# Elliptical silicon wire: what if the surface is not an equipotential?

A fully depleted elliptical wire with semi-axes $a>b$ and an equipotential surface has the centre-to-surface potential drop

$$\phi_0=\frac{qN}{2\varepsilon_s}\,\frac{a^2b^2}{a^2+b^2},$$

and its field is largest at the ends of the minor axis. This text drops the equipotential surface, puts the gate behind an oxide, and derives what changes.

**Conventions.** The wire is long and its cross-section lies in the $xy$ plane, with $a$ along $x$ and $b$ along $y$. The body is n-type with uniform ionised donor density $N$ and no mobile carriers, so its charge density is $+qN$. The permittivities $\varepsilon_s$ (silicon) and $\varepsilon_{ox}$ (oxide) include $\varepsilon_0$, and $r=\varepsilon_s/\varepsilon_{ox}$. The ends of the major axis are called tips, the ends of the minor axis flat sides.

## Where the assumption enters

Try a quadratic potential in the silicon:

$$\psi=\psi_c-Px^2-Qy^2 .$$

Poisson's equation, $\nabla^2\psi=-qN/\varepsilon_s$, gives one condition on the two coefficients:

$$P+Q=K,\qquad K=\frac{qN}{2\varepsilon_s}.$$

The second condition comes from the surface. The drop from centre to tip is $Pa^2$, and the drop from centre to flat side is $Qb^2$. An equipotential surface requires $Pa^2=Qb^2$. Together with $P+Q=K$ this gives $Pa^2=Qb^2=\phi_0$.

The surface fields are then $2aP=2\phi_0/a$ at the tips and $2bQ=2\phi_0/b$ at the flat sides. The latter is larger because $b<a$. Both statements of the result therefore rest on $Pa^2=Qb^2$.

## Put the equipotential on the gate instead

Let the gate be the equipotential, at $\psi=0$, and let an oxide without charge fill the space between gate and silicon. The interface carries no charge either. Describe positions in the oxide by $w$ and $v$:

$$x=(a\cosh w+b\sinh w)\cos v,\qquad y=(b\cosh w+a\sinh w)\sin v .$$

The silicon surface is $w=0$. Take the gate at $w=\Delta$, which is an ellipse confocal with the wire. The oxide thickness on the flat side is

$$t=b(\cosh\Delta-1)+a\sinh\Delta .$$

The functions $x$ and $y$ satisfy the Cauchy–Riemann equations in $(w,v)$, so Laplace's equation keeps its form: $\psi_{ww}+\psi_{vv}=0$. A solution that vanishes on the gate is

$$\psi_{ox}=\alpha(\Delta-w)+\beta\sinh[2(\Delta-w)]\cos 2v .$$

Two conditions hold at $w=0$.

**Continuity of the normal displacement.** At the surface, $\partial x/\partial w=b\cos v$ and $\partial y/\partial w=a\sin v$. The silicon potential therefore has the slope

$$\frac{\partial\psi}{\partial w}=-ab\,[K+(P-Q)\cos 2v].$$

The length scale that converts $\partial/\partial w$ to a normal derivative is the same on both sides and cancels. Matching $\varepsilon\,\partial\psi/\partial w$ gives

$$\alpha=rabK,\qquad \beta=\frac{rab(P-Q)}{2\cosh 2\Delta}.$$

**Continuity of the potential.** The constant terms fix the centre potential, $\psi_c=\alpha\Delta+(Pa^2+Qb^2)/2$. The terms in $\cos 2v$ give

$$Pa^2-Qb^2=-\sigma\,(P-Q),\qquad \sigma=r\,ab\tanh 2\Delta .$$

This replaces $Pa^2=Qb^2$. It can be written $P(a^2+\sigma)=Q(b^2+\sigma)$, and with $P+Q=K$ it yields

$$P=K\frac{b^2+\sigma}{a^2+b^2+2\sigma},\qquad Q=K\frac{a^2+\sigma}{a^2+b^2+2\sigma}.$$

All equations and boundary conditions are met, so by the uniqueness theorem this is the potential. The flat side lies above the tip in potential by

$$D=Pa^2-Qb^2=\frac{K\,\sigma\,(a^2-b^2)}{a^2+b^2+2\sigma}.$$

## The first correction

For a thin oxide, $\Delta\approx t/a$ and $\sigma\approx 2rbt$. To first order in $t$ the two drops become

$$Pa^2\approx\phi_0\left[1+\frac{2rt\,(a^2-b^2)}{b\,(a^2+b^2)}\right],$$

$$Qb^2\approx\phi_0\left[1-\frac{2rbt\,(a^2-b^2)}{a^2(a^2+b^2)}\right].$$

Their difference is

$$D\approx 2rt\,\phi_0\,\frac{a^2-b^2}{a^2b}.$$

A direct estimate confirms it. To first order the oxide is $t$ thick on the flat side and $tb/a$ at the tip. Multiplying each thickness by $r$ and by the unperturbed silicon field gives oxide drops of $2rt\phi_0/b$ and $2rt\phi_0\,b/a^2$. Their difference is the expression above.

## Size in a 6 nm by 4 nm wire

Take a silicon wire that has semi-axes $a=$ 6 nm and $b=$ 4 nm after hydrogen annealing. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The model assumes a donor density of 5 × 10¹⁸ cm$^{-3}$, an oxide of relative permittivity 3.9, and a flat-side thickness $t=$ 1 nm. The confocal gate then leaves 0.708 nm of oxide at the tips.

| Quantity | Equipotential surface | First order in $t$ | Full solution |
|---|---|---|---|
| Centre-to-tip drop (mV) | 42.8 | 67.5 | 55.1 |
| Centre-to-flat drop (mV) | 42.8 | 31.8 | 37.4 |
| Surface difference $D$ (mV) | 0 | 35.7 | 17.7 |
| Silicon field at tip (mV/nm) | 14.3 | 22.5 | 18.4 |
| Silicon field at flat side (mV/nm) | 21.4 | 15.9 | 18.7 |

In the full solution the tip drop is 28.6 % above $\phi_0$, and the flat-side drop is 12.7 % below it. The surface difference is 41.4 % of $\phi_0$. These percentages do not depend on $N$, because every potential drop is proportional to $K$.

The first-order term overstates $D$ by a factor of 2.01. This factor is the product of two: dropping $2\sigma$ from the denominator $a^2+b^2+2\sigma$ contributes 1.85, and replacing $\sigma$ by $2rbt$ in the numerator contributes 1.09. For this wire, use the full expressions for $P$ and $Q$.

## Where is the field largest now?

Inside the silicon, $|E|^2=4(P^2x^2+Q^2y^2)$. This grows along every ray from the centre, so the maximum lies on the surface. There

$$|E|^2=4(P^2a^2\cos^2v+Q^2b^2\sin^2v),$$

which lies between its values at the tips and at the flat sides. It remains to compare those two:

$$2aP-2bQ=\frac{2(a-b)(\sigma-ab)\,K}{a^2+b^2+2\sigma}.$$

The flat sides carry the larger field as long as $\sigma<ab$, that is, $r\tanh 2\Delta<1$. For $r>1$ the order reverses when $\Delta$ exceeds

$$\Delta^*=\tfrac12\,\mathrm{artanh}\frac1r .$$

Inserting $\Delta^*$ into the expression for $t$ gives a flat-side thickness of $t^*=$ 1.11 nm for the model wire. The assumed oxide is thinner than this, so the maximum stays on the flat sides, with a field only 1.77 % above that at the tips. The first-order column places the maximum at the tips, which is wrong for this thickness.

The silicon field at the tips is compared with that at the flat sides as the oxide thickness $t$ varies, using the full solution for a confocal gate. The semi-axes stay at 6 nm and 4 nm, the donor density at 5 × 10¹⁸ cm$^{-3}$, and the relative permittivities at 11.7 for silicon and 3.9 for the oxide. With increasing $t$ the tip field rises and the flat-side field falls, and the two cross at $t^*=$ 1.11 nm.

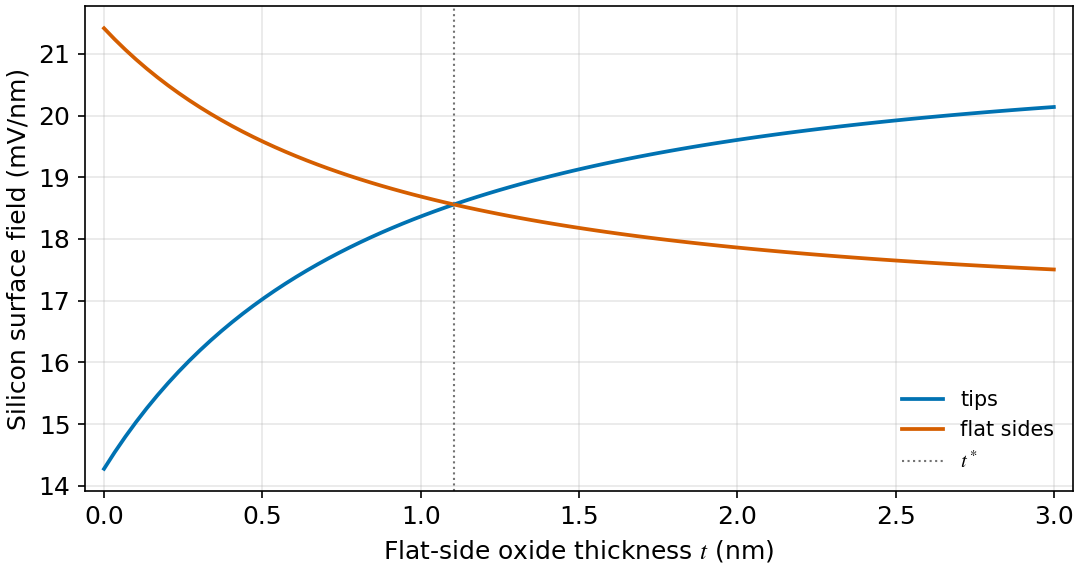

For a wire under a confocal gate, the check is therefore short: compute $\Delta=\ln[(a'+b')/(a+b)]$ from the gate semi-axes $a'$ and $b'$, then compare $r\tanh 2\Delta$ with 1. Below 1 the silicon field peaks on the flat sides, above 1 at the tips.